# How the quartets of $3d^5$ and $3d^7$ respond to distant configurations

I model Fe³⁺ as a $d^5$ shell and Co²⁺ as a $d^7$ shell. Which way, and how far, do their quartets move when I alter one distant configuration? I follow $E_P,E_D,E_F,E_G$, the heights of the $d^5$ quartets above $^6S$, and the $d^7$ interval $X=E(^4P)-E(^4F)$.

## Premises

I use $LS$ coupling without spin–orbit interaction, and the same radial integrals and gaps for both ions. Each distant configuration is degenerate, has projector $\Pi$ and lies $\Delta>0$ above $d^n$. The Coulomb interaction $V$ then adds $-V\Pi V/\Delta$ within $d^n$. I stop at this second order and drop energies that depend on $n$ alone. Each term I follow occurs once in its configuration, so its shifts are additive expectation values.

The starting model has two channels:

- Two electrons of a filled $p$ shell enter the $d$ shell through the dipole Slater integral $R_p=R^1(dd,pp)$, across a gap $\Delta_p$. I set $R^3(dd,pp)=0$.
- One electron of a filled $s$ orbital enters the $d$ shell through $R_s=R^2(dd,ds)$, across a gap $\Delta_s$.

I assume $R_p$ = 90000 cm⁻¹, $\Delta_p$ = 900000 cm⁻¹, $R_s$ = 70000 cm⁻¹ and $\Delta_s$ = 800000 cm⁻¹. All numerical results belong to this model.

## Pair excitations

Let $u^k$ be the unit tensor, $\langle d\|u^k\|d\rangle=1$ in Racah's normalisation. On the $d^2$ term with orbital momentum $L$,

$$u_1^k\cdot u_2^k=(-1)^L\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}.$$

By $6j$ orthogonality this $5\times5$ array is invertible, so any five pair energies $e_L$ define an operator

$$H_2=\sum_{k=0}^4P_k\sum_{i<j}u_i^k\cdot u_j^k=\sum_{k=0}^4P_k\left(\tfrac12U^k\cdot U^k-\tfrac n{10}\right),\qquad U^k=\sum_iu_i^k.$$

Even ranks renormalise the Slater integrals $F^k$, and hence Racah's $B=(9F^2-5F^4)/441$ and $C=5F^4/63$. For odd ranks I use

$$\sum_{i<j}u_i^1\cdot u_j^1=\frac{L(L+1)-6n}{60},\qquad \sum_k(-1)^k(2k+1)\,u_1^k\cdot u_2^k=5\delta_{L0}.$$

Calling $Q$ the second operator summed over pairs, I trade ranks 1 and 3 for $\alpha L(L+1)+\beta Q$. With a constant $A$,

$$\begin{aligned}e_0&=A+14\,\delta B+7\,\delta C+5\beta, & e_1&=A+7\,\delta B+2\alpha,\\ e_2&=A-3\,\delta B+2\,\delta C+6\alpha, & e_3&=A-8\,\delta B+12\alpha,\\ e_4&=A+4\,\delta B+2\,\delta C+20\alpha.\end{aligned}\tag{1}$$

A $d^5$ state with $M_S=3/2$ is one spin-down electron and one spin-up hole. They couple to $L=0$, a component of the sextet, or to the quartets $L=1,\dots,4$. A hole multiplies rank $k$ by $-(-1)^k$, so

$$\delta E_L=\sum_kP_k\left[\frac15-(-1)^{k+L}\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}\right].$$

In the $d^7$ quartets with $M_S=3/2$ the full spin-up subshell is isotropic, and the two spin-down electrons give $\delta X=e_1-e_3$. Substituting (1),

$$\begin{aligned}\delta E_P&=7\,\delta B+7\,\delta C+2\alpha+2\beta, & \delta E_D&=17\,\delta B+5\,\delta C+6\alpha,\\ \delta E_F&=22\,\delta B+7\,\delta C+12\alpha+2\beta, & \delta E_G&=10\,\delta B+5\,\delta C+20\alpha,\\ \delta X&=15\,\delta B-10\alpha.\end{aligned}\tag{2}$$

Therefore the combination

$$W=X-\tfrac12(E_F-E_P)-\tfrac{15}{14}(E_D-E_G)$$

vanishes for any $H_2$ common to both ions, first-order Coulomb energy included.

If $b^\dagger$ creates a normalised $d$ pair, the $p$ channel gives $-v_L^2\,bb^\dagger/\Delta_p$ summed over pair states, with

$$v_L^2=4R_p^2\begin{Bmatrix}2&2&L\\1&1&1\end{Bmatrix}^2.$$

Summed over a term, $[b,b^\dagger]$ depends on $n$ alone, so $e_L=-v_L^2/\Delta_p$:

$$(e_0,\dots,e_4)=-g\,(20,15,7,0,0),\qquad g=\frac{R_p^2}{75\Delta_p}.$$

Solving (1) gives $\delta B=-g/2$, $\alpha=3g/4$ and $\delta C=\beta=0$.

## Single excitations

I take real $d$ orbitals and matching real Racah harmonics $C^2_a$. Then $\langle s|C_a^2|b\rangle=\delta_{ab}/\sqrt5$, and $\kappa_{abc}=\langle b|C_a^2|c\rangle$ is totally symmetric and traceless, with $\sum_{bc}\kappa_{abc}\kappa_{a'bc}=\tfrac27\delta_{aa'}$. The coupling is $(R_s/\sqrt5)\sum_\sigma s_\sigma^\dagger O_\sigma$ plus its adjoint, where

$$O_\uparrow=\sum_aK_a^\downarrow d_{a\uparrow},\qquad K_a^\sigma=\sum_{bc}\kappa_{abc}\,d_{b\sigma}^\dagger d_{c\sigma},$$

and $O_\downarrow$ has the spins exchanged. Equal-spin terms cancel because $\kappa$ is symmetric and the annihilators anticommute. With $t=R_s^2/(245\Delta_s)$,

$$H_s=-49t\sum_\sigma O_\sigma O_\sigma^\dagger\quad(s\text{ filled}),\qquad H_s=-49t\sum_\sigma O_\sigma^\dagger O_\sigma\quad(s\text{ empty}).$$

In $O^\dagger O$, electron $i$ leaves and returns while partners $j$ and $j'$ each feel a rank-2 tensor. The part with $j\ne j'$ is symmetric in the partners, so it consists of three-body scalars $(u_i^ku_j^2u_{j'}^2)^0$ with $k=0,2,4$.

I write $H_s=-t(M_+\mp M_-)$, upper sign for filled $s$, with

$$M_\pm=\tfrac{49}2\sum_\sigma\left(O_\sigma^\dagger O_\sigma\pm O_\sigma O_\sigma^\dagger\right).$$

The anticommutator $M_+$ has at most two-body terms, so the three-body terms sit in $M_-$. The exchange $d\leftrightarrow d^\dagger$ sends $O$ to $-O^\dagger$ and reverses $M_-$. It maps the sextet and each quartet of $d^5$ onto itself, so $\langle M_-\rangle=0$ there.

**The $d^5$ shifts.** The pair eigenvalues of $C^2(1)\cdot C^2(2)$ are $f_L=(14,7,-3,-8,4)/49$ for $L=0,\dots,4$. Transposing the electron–hole amplitude multiplies it by $(-1)^L$, so inserting $d_b^\dagger d_a=\delta_{ab}-d_ad_b^\dagger$ gives

$$\langle O_\uparrow^\dagger O_\uparrow\rangle=\tfrac27-(-1)^Lf_L.$$

The operator $O_\downarrow$ leaves a lone hole with $L=2$, so $\langle O_\downarrow^\dagger O_\downarrow\rangle=\tfrac27\delta_{L2}$. The sextet stays in place, and

$$(\delta E_P,\delta E_D,\delta E_F,\delta E_G)=-t\,(21,31,6,10).\tag{3}$$

By (2), $-tM_+$ therefore has $\delta B=0$, $\delta C=-8t$, $\alpha=3t/2$ and $\beta=16t$.

**The $d^7$ shifts.** The full spin-up subshell accepts no electron and has $K_a^\uparrow=0$. Both $O_\sigma^\dagger$ annihilate the quartets, so $\delta X=0$ for filled $s$. For empty $s$,

$$\sum_\sigma O_\sigma^\dagger O_\sigma=\sum_aK_a^\downarrow K_a^\downarrow=\tfrac47+2f_L,$$

which lowers $^4P$ by $42t$ and $^4F$ by $12t$, giving $\delta X=-30t$. The pair part contributes $-10\alpha=-15t$ in both cases. The remainder is the three-body signal:

$$W=+15t\quad(s\text{ filled}),\qquad W=-15t\quad(s\text{ empty}).\tag{4}$$

## Four changes

I start each change from $g$ = 120 cm⁻¹ and $t$ = 25 cm⁻¹, for which $\alpha$ = 127.5 cm⁻¹ and $W$ = 375 cm⁻¹.

**1. I multiply $\Delta_p$ by 0.8.**

*Reasoning.* The channel lowers pairs with $L\le2$. The spin-down pair of $d^7$ is $^3P$ in $^4P$ and $^3F$ in $^4F$, so $X$ must fall. In $d^5$, a smaller $B$ lowers the quartets while a larger $\alpha$ raises them as $L(L+1)$. I expect $\alpha$ to win for $^4G$, which has the largest $L$.

*Calculation.* The scale $g$ grows by 25 percent, or $\delta g$ = 30 cm⁻¹. By (2), $(E_P,E_D,E_F,E_G,X)$ changes by $(-2,-4,-2,10,-15)\,\delta g$. Since $-V\Pi V/\Delta$ raises no level, the rise of $E_G$ means that the sextet drops further than $^4G$.

**2. I multiply $R_s$ by 1.2.**

*Reasoning.* $H_s$ is negative semidefinite and leaves the sextet in place, so no $d^5$ quartet can rise. I expect $^4D$ to fall most, because both spin components of $O$ act on it. The $d^7$ quartets remain Pauli-blocked.

*Calculation.* The scale $t$ grows by 44 percent, or $\delta t$ = 11 cm⁻¹. Equations (3) and (4) give the changes with $\delta t$ in place of $t$.

**3. I make the $s$ orbital empty, keeping $R_s$ and $\Delta_s$.**

*Reasoning.* This reverses the sign of $M_-$ in $H_s$ and keeps $M_+$, so the $d^5$ intervals cannot move. In $d^7$ the three-body part had cancelled a negative pair contribution and now doubles it, so $X$ falls.

*Calculation.* Both $X$ and $W$ change by $-30t$.

**4. I switch on the pair excitation $s^2\to d^2$.**

*Reasoning.* An $s^2$ pair is $^1S$, so the channel lowers $e_0$ and leaves the other pair energies alone. By (1) it is a pure negative $\beta$. By (2), $E_P$ and $E_F$ fall equally and the other intervals stay.

*Calculation.* I assume $R_{ss}=R^2(dd,ss)$ = 60000 cm⁻¹ and a gap $2\Delta_s$. Then $v_0^2=R_{ss}^2/5$, and $\beta$ changes by $-R_{ss}^2/(50\Delta_s)$ = −90 cm⁻¹.

The table collects the changes, in cm⁻¹.

| Change | $E_P$ | $E_D$ | $E_F$ | $E_G$ | $X$ | $W$ |
|---|---|---|---|---|---|---|
| 1. Smaller $\Delta_p$ | -60 | -120 | -60 | 300 | -450 | 0 |
| 2. Larger $R_s$ | -231 | -341 | -66 | -110 | 0 | 165 |
| 3. Empty $s$ | 0 | 0 | 0 | 0 | -750 | -750 |
| 4. Added $s^2\to d^2$ | -180 | 0 | -180 | 0 | 0 | 0 |

Changes 1 and 4 leave $W$ fixed and are absorbed by $B$, $C$, $\alpha$ and $\beta$. Changes 2 and 3 move $W$, so no readjustment of these four parameters common to both ions reproduces them.

I compare the second-order shift $\delta X$ of the $d^7$ interval with the prediction of a two-body operator fitted to the $d^5$ quartets, varying $R_s$ at fixed $g$ = 120 cm⁻¹ and $\Delta_s$ = 800000 cm⁻¹. For filled $s$, Pauli blocking holds $\delta X$ at the $p$-channel value of -1800 cm⁻¹, while for empty $s$ it lies $30t$ lower. The two-body prediction is the same in both cases and runs midway between them, so each curve departs from it by the three-body signal $W=\pm15t$, which grows as $R_s^2$.

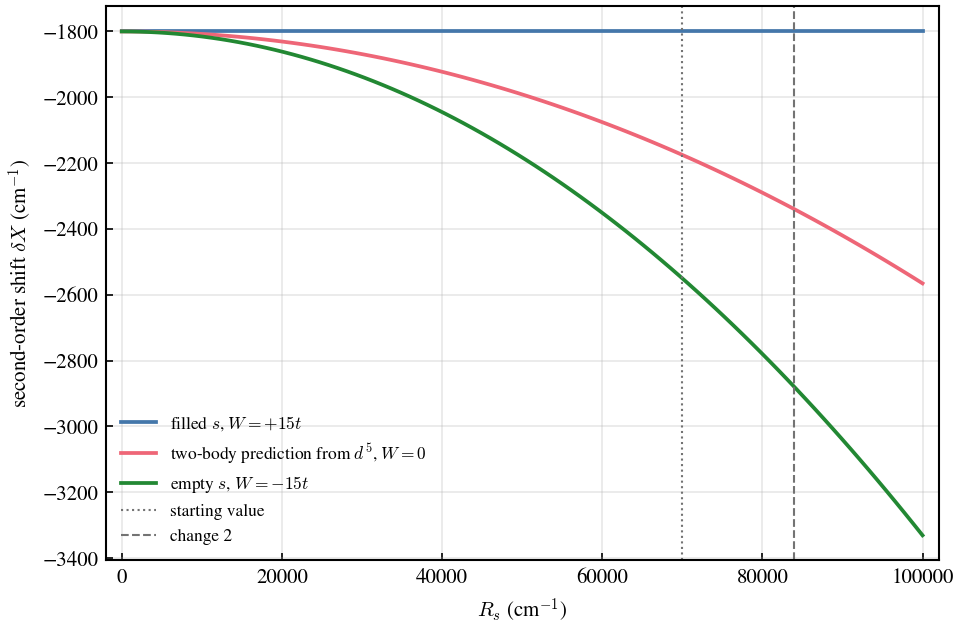

